# Bond springs at Pb(111) from the thermal decay of two diffracted beams

I want the stiffness of the bonds that hold a top-layer atom on Pb(111). The data are the intensities of two diffracted electron beams near room temperature. I first let the bonds within the top layer and the bonds to the second layer have different springs. Then I ask whether the data permit a single spring, as bond counting supposes.

## Readings

The readings below were made for this exercise and rounded as data are. Backgrounds are already subtracted, and each beam has its own arbitrary intensity unit.

| $T$ (K) | $I_A$ | $I_B$ |
|---|---|---|
| 240 | 1003 | 619 |
| 260 | 934 | 576 |
| 280 | 882 | 529 |
| 300 | 830 | 492 |
| 320 | 770 | 458 |
| 340 | 728 | 420 |

Each intensity has an independent standard error of 0.5 percent. Beam A is specular, with momentum transfer $q_A=$ 5.00 Å⁻¹ along the surface normal. Beam B has a normal component $q_{Bz}=$ 4.50 Å⁻¹ and an in-plane component $q_{B\parallel}=$ 4.15 Å⁻¹. These are wave numbers inside the crystal, held fixed during the run. They share a common scale error of 1 percent, also set for the exercise.

## Model

My premises are:

- Nearest neighbours are joined by central springs, unstretched at the mean positions.
- One atom moves while its neighbours stay at their mean positions (Einstein model).
- The motion is harmonic and classical.
- Each beam comes from single scattering by the top layer, and its intensity depends on temperature through the vibrations alone.

A bond along the unit vector $\mathbf n$ with spring $k_{\mathbf n}$ stores $\tfrac12k_{\mathbf n}(\mathbf n\cdot\mathbf u)^2$ when the atom moves by $\mathbf u$. The force-constant matrix is therefore

$$\mathsf K=\sum_{\mathbf n}k_{\mathbf n}\,\mathbf n\mathbf n^{\mathsf T}.$$

In the fcc bulk all 12 bonds have the spring $k$. Cubic symmetry makes $\mathsf K$ a multiple of the unit matrix, and its trace is $12k$, so the stiffness is $4k$ in every direction.

On (111) three bonds are missing. Six remain in the plane, with spring $k_p$, and three go down, with spring $k_b$.

- The in-plane bonds contribute nothing along the normal. Their trace $6k_p$ is shared equally by the two in-plane directions, giving $3k_p$ each.
- Each back bond has $n_z^2=2/3$, so the three give $2k_b$ along the normal. The remaining trace, $k_b$, gives $k_b/2$ to each in-plane direction.

Threefold symmetry removes the mixed terms. Hence

$$K_z=2k_b,\qquad K_\parallel=3k_p+\tfrac12k_b .$$

Equipartition gives $\langle u_i^2\rangle=k_BT/K_i$. The displacements are Gaussian, so $\langle e^{i\mathbf q\cdot\mathbf u}\rangle=e^{-\langle(\mathbf q\cdot\mathbf u)^2\rangle/2}$. The intensity is proportional to the square of this factor:

$$I=I_0e^{-2W},\qquad 2W=k_BT\left(\frac{q_z^2}{K_z}+\frac{q_\parallel^2}{K_\parallel}\right).$$

The logarithm of each intensity should fall linearly with $T$. I call the positive decay rate $s=-d\ln I/dT$.

## Decay rates

For six equally weighted readings with spacing $\Delta$, numbered upward in temperature, the least-squares line has

$$s=\frac{5\ln(I_1/I_6)+3\ln(I_2/I_5)+\ln(I_3/I_4)}{35\,\Delta}.$$

To first order, a fractional error $\sigma$ in $I$ is an error $\sigma$ in $\ln I$. The squared coefficients of the six logarithms sum to $70/(35\Delta)^2$, so

$$\sigma_s=\frac{\sigma}{\Delta}\sqrt{\frac{2}{35}} .$$

I obtain

- $s_A=$ 0.00320 K⁻¹,
- $s_B=$ 0.00386 K⁻¹,
- $\sigma_s=$ 5.98 × 10⁻⁵ K⁻¹ for both.

With four degrees of freedom per line, the root-mean-square residuals of $\ln I$ are 0.495 and 0.452 percent. Both lie within one fifth of the stated reading error, so I keep the straight lines and that error.

## Inverting for two springs

Beam A has no in-plane momentum transfer and fixes the normal stiffness alone. I then subtract the normal part from beam B. With $r=q_{Bz}^2/q_A^2$ and $D=s_B-rs_A$,

$$K_z=\frac{k_Bq_A^2}{s_A},\qquad K_\parallel=\frac{k_Bq_{B\parallel}^2}{D},$$

$$k_b=\frac{K_z}{2},\qquad k_p=\frac13\left(K_\parallel-\frac{K_z}{4}\right).$$

The stiffnesses are $K_z=$ 10.8 N/m and $K_\parallel=$ 18.8 N/m.

For the errors I differentiate these expressions. The back bond obeys $\delta k_b/k_b=-\delta s_A/s_A$. For the in-plane bond,

$$\frac{\partial k_p}{\partial s_A}=\frac13\left(\frac{rK_\parallel}{D}+\frac{K_z}{4s_A}\right),\qquad
\frac{\partial k_p}{\partial s_B}=-\frac{K_\parallel}{3D}.$$

The two rates have independent errors of equal size, so

$$\sigma_{k_b}=k_b\frac{\sigma_s}{s_A},\qquad
\sigma_{k_p}=\sigma_s\sqrt{\left(\frac{\partial k_p}{\partial s_A}\right)^2+\left(\frac{\partial k_p}{\partial s_B}\right)^2}.$$

The statistical results are

- $k_b=$ 5.39 ± 0.10 N/m,
- $k_p=$ 5.38 ± 0.39 N/m.

Their errors are anticorrelated, with coefficient −0.65. The reason is visible in the derivatives: too large an $s_A$ lowers $k_b$, and it also takes too much away from beam B, which raises $k_p$.

## Is one spring enough?

I test the ratio of the springs, because a common scale error of the momentum transfers cancels in it:

$$\rho=\frac{k_p}{k_b}=\frac23\frac{K_\parallel}{K_z}-\frac16 .$$

Bond counting with equal springs has $K_\parallel/K_z=7/4$ and gives $\rho=1$. Differentiating and collecting terms, I find

$$\delta\rho=\left(\rho+\frac16\right)\frac{s_B}{D}\left(\frac{\delta s_A}{s_A}-\frac{\delta s_B}{s_B}\right).$$

The factor $s_B/D$ is the price of the subtraction. It equals 1 when beam B has no normal component and is 3.06 here. Adding the independent errors in quadrature gives $\rho=$ 0.999 ± 0.086. The value 1 lies within one standard error, so these readings give me no reason to keep two springs.

The line of equal springs crosses the region allowed by both beams and passes very close to the two-spring result. The plot shows $k_p$ against $k_b$, with the limits from each beam drawn for its decay rate shifted by $\pm\sigma_s$. The momentum transfers are held at $q_A=$ 5.00 Å⁻¹, $q_{Bz}=$ 4.50 Å⁻¹ and $q_{B\parallel}=$ 4.15 Å⁻¹.

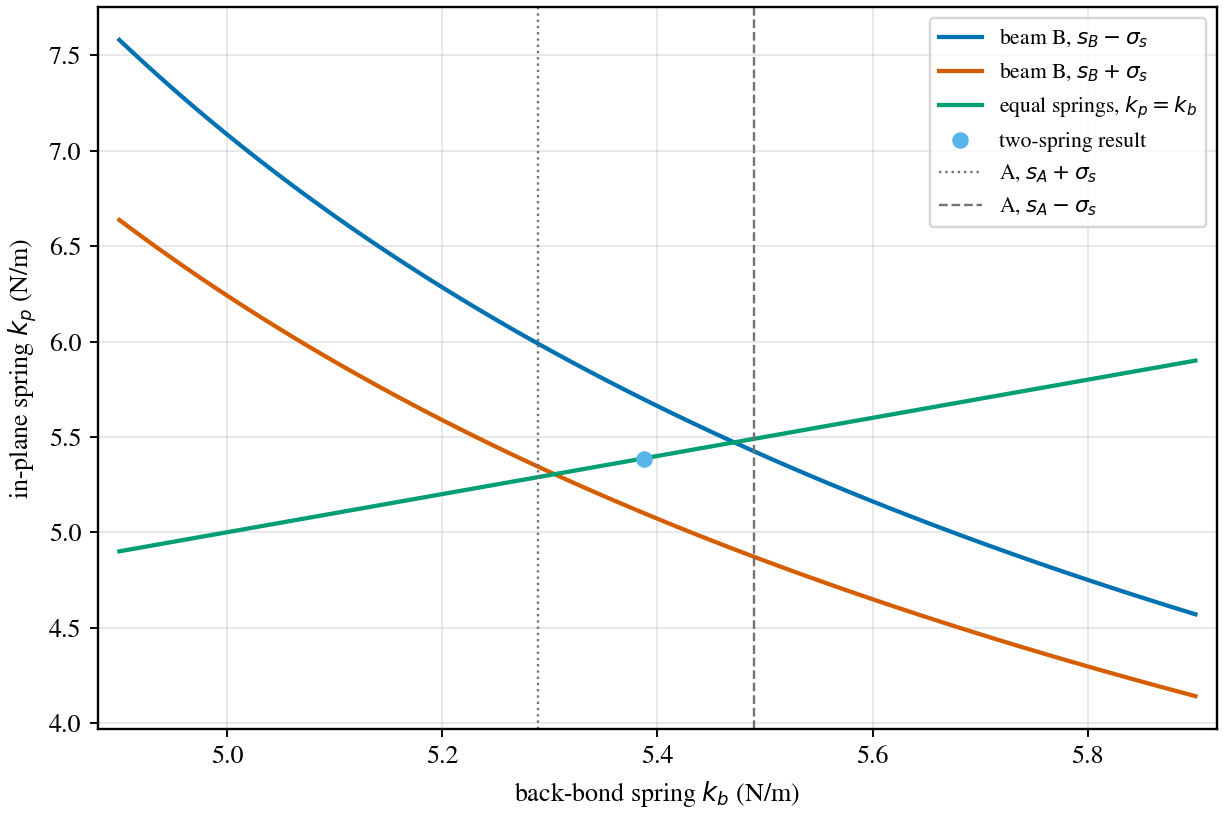

## Fitting the common spring

With $k_b=k_p=k$ both rates are proportional to $\kappa=k_B/k$:

$$s_A=c_A\kappa,\quad c_A=\frac{q_A^2}{2};\qquad s_B=c_B\kappa,\quad c_B=\frac{q_{Bz}^2}{2}+\frac{2q_{B\parallel}^2}{7}.$$

Because the two rates have equal errors, least squares gives

$$\kappa=\frac{c_As_A+c_Bs_B}{c_A^2+c_B^2},\qquad \sigma_\kappa=\frac{\sigma_s}{\sqrt{c_A^2+c_B^2}},\qquad \frac{\sigma_k}{k}=\frac{\sigma_\kappa}{\kappa}.$$

The result is $k=$ 5.39 ± 0.064 N/m, where the error is statistical. If every momentum transfer is multiplied by $\lambda$, the inferred $k$ is multiplied by $\lambda^2$.

## From the spring to Debye temperatures

In the classical Debye model one Cartesian component has $\langle u^2\rangle=(k_BT/M)\langle\omega^{-2}\rangle$. The normalised mode density $3\omega^2/\omega_D^3$ gives $\langle\omega^{-2}\rangle=3/\omega_D^2$. With $k_B\Theta=\hbar\omega_D$,

$$\langle u^2\rangle=\frac{3\hbar^2T}{Mk_B\Theta^2},\qquad 2W=\frac{3\hbar^2q^2T}{Mk_B\Theta^2},$$

where $\Theta$ belongs to the direction of $\mathbf q$. I define the effective Debye temperature of an Einstein atom by equating this amplitude to $k_BT/K$. Then $\Theta\propto\sqrt K$, and the bulk stiffness $4k$ gives

$$\Theta_b=\frac{\hbar}{k_B}\sqrt{\frac{12k}{M}},\qquad \frac{\sigma_\Theta}{\Theta_b}=\sqrt{\left(\frac{\sigma_k}{2k}\right)^2+\epsilon_q^2}.$$

Here $\epsilon_q$ is the fractional scale error of the momentum transfers. It enters undiminished because $\Theta\propto\sqrt k\propto\lambda$.

With $M=$ 207.2 amu I get $\Theta_b=$ 105 ± 1.2 K. Along the normal of (111) the stiffness is half the bulk value, so

$$\Theta_{s,z}=\frac{\Theta_b}{\sqrt2},$$

which is 74.0 ± 0.86 K.

The compiled Debye temperature of lead is 105 K (listed by Wikipedia, temperature not stated). If I take it as the $\Theta$ of the displacement law, it lies within my standard error. Since the readings are made up, this agreement says nothing about real lead surfaces.

At 300 K the fitted root-mean-square displacement along the normal is 0.196 Å at the surface, against 0.139 Å in the bulk.

## Two biases

**Quantum motion.** For an oscillator with $\theta_E=\hbar\sqrt{K/M}/k_B$, the quantum amplitude is

$$\langle u^2\rangle=\frac{k_B\theta_E}{2K}\coth\frac{\theta_E}{2T}.$$

Its temperature derivative is the classical $k_B/K$ times $(y/\sinh y)^2$, with $y=\theta_E/2T$. This factor falls as $y$ grows, so the loss is largest for the stiffer direction, $K_\parallel=7k/2$, at the lowest temperature. There it is 0.46 percent.

**Thermal expansion.** The in-plane momentum transfer of beam B is a reciprocal-lattice vector, so it shrinks if the surface lattice expands. Suppose the surface follows the compiled bulk coefficient 28.9 ppm/K (Kaye and Laby Online, 293 K), with $q_{Bz}$ still held fixed. To first order in this coefficient $\alpha$, the derivative of $q_\parallel^2T$ at the mean temperature $\bar T$ changes by the factor $1-2\alpha\bar T$. The in-plane part $D$ of the rate is then lowered by 1.7 percent, less than its statistical error of 6.1 percent. In the common fit, $\kappa$ drops by the fraction

$$\frac{2\alpha\bar T\,c_BD}{(c_A^2+c_B^2)\kappa},$$

which is 0.32 percent.

Both effects lower the rates and so raise the inferred spring. Their sum is below the statistical error of $k$, which is 1.2 percent. I leave both uncorrected.

## What the same spring implies for other faces

The bond sum works for any ideal termination. With one spring $k$ on every bond, the ratio of surface to bulk mean-square displacement is $4k/K_i$, and $\Theta_i=\Theta_b\sqrt{K_i/4k}$.

| Face and direction | $K_i/k$ | $\langle u_i^2\rangle_s/\langle u^2\rangle_b$ | $\Theta_i$ (K) |
|---|---|---|---|
| (111), normal | 2 | 2 | 74.0 |
| (111), in plane | 7/2 | 8/7 | 97.9 |
| (100), normal | 2 | 2 | 74.0 |
| (100), in plane | 3 | 4/3 | 90.7 |
| (110), normal | 2 | 2 | 74.0 |
| (110), along [001] | 2 | 2 | 74.0 |
| (110), along $[1\bar10]$ | 3 | 4/3 | 90.7 |

Within this model the normal amplitude does not distinguish the three faces. The in-plane amplitudes do.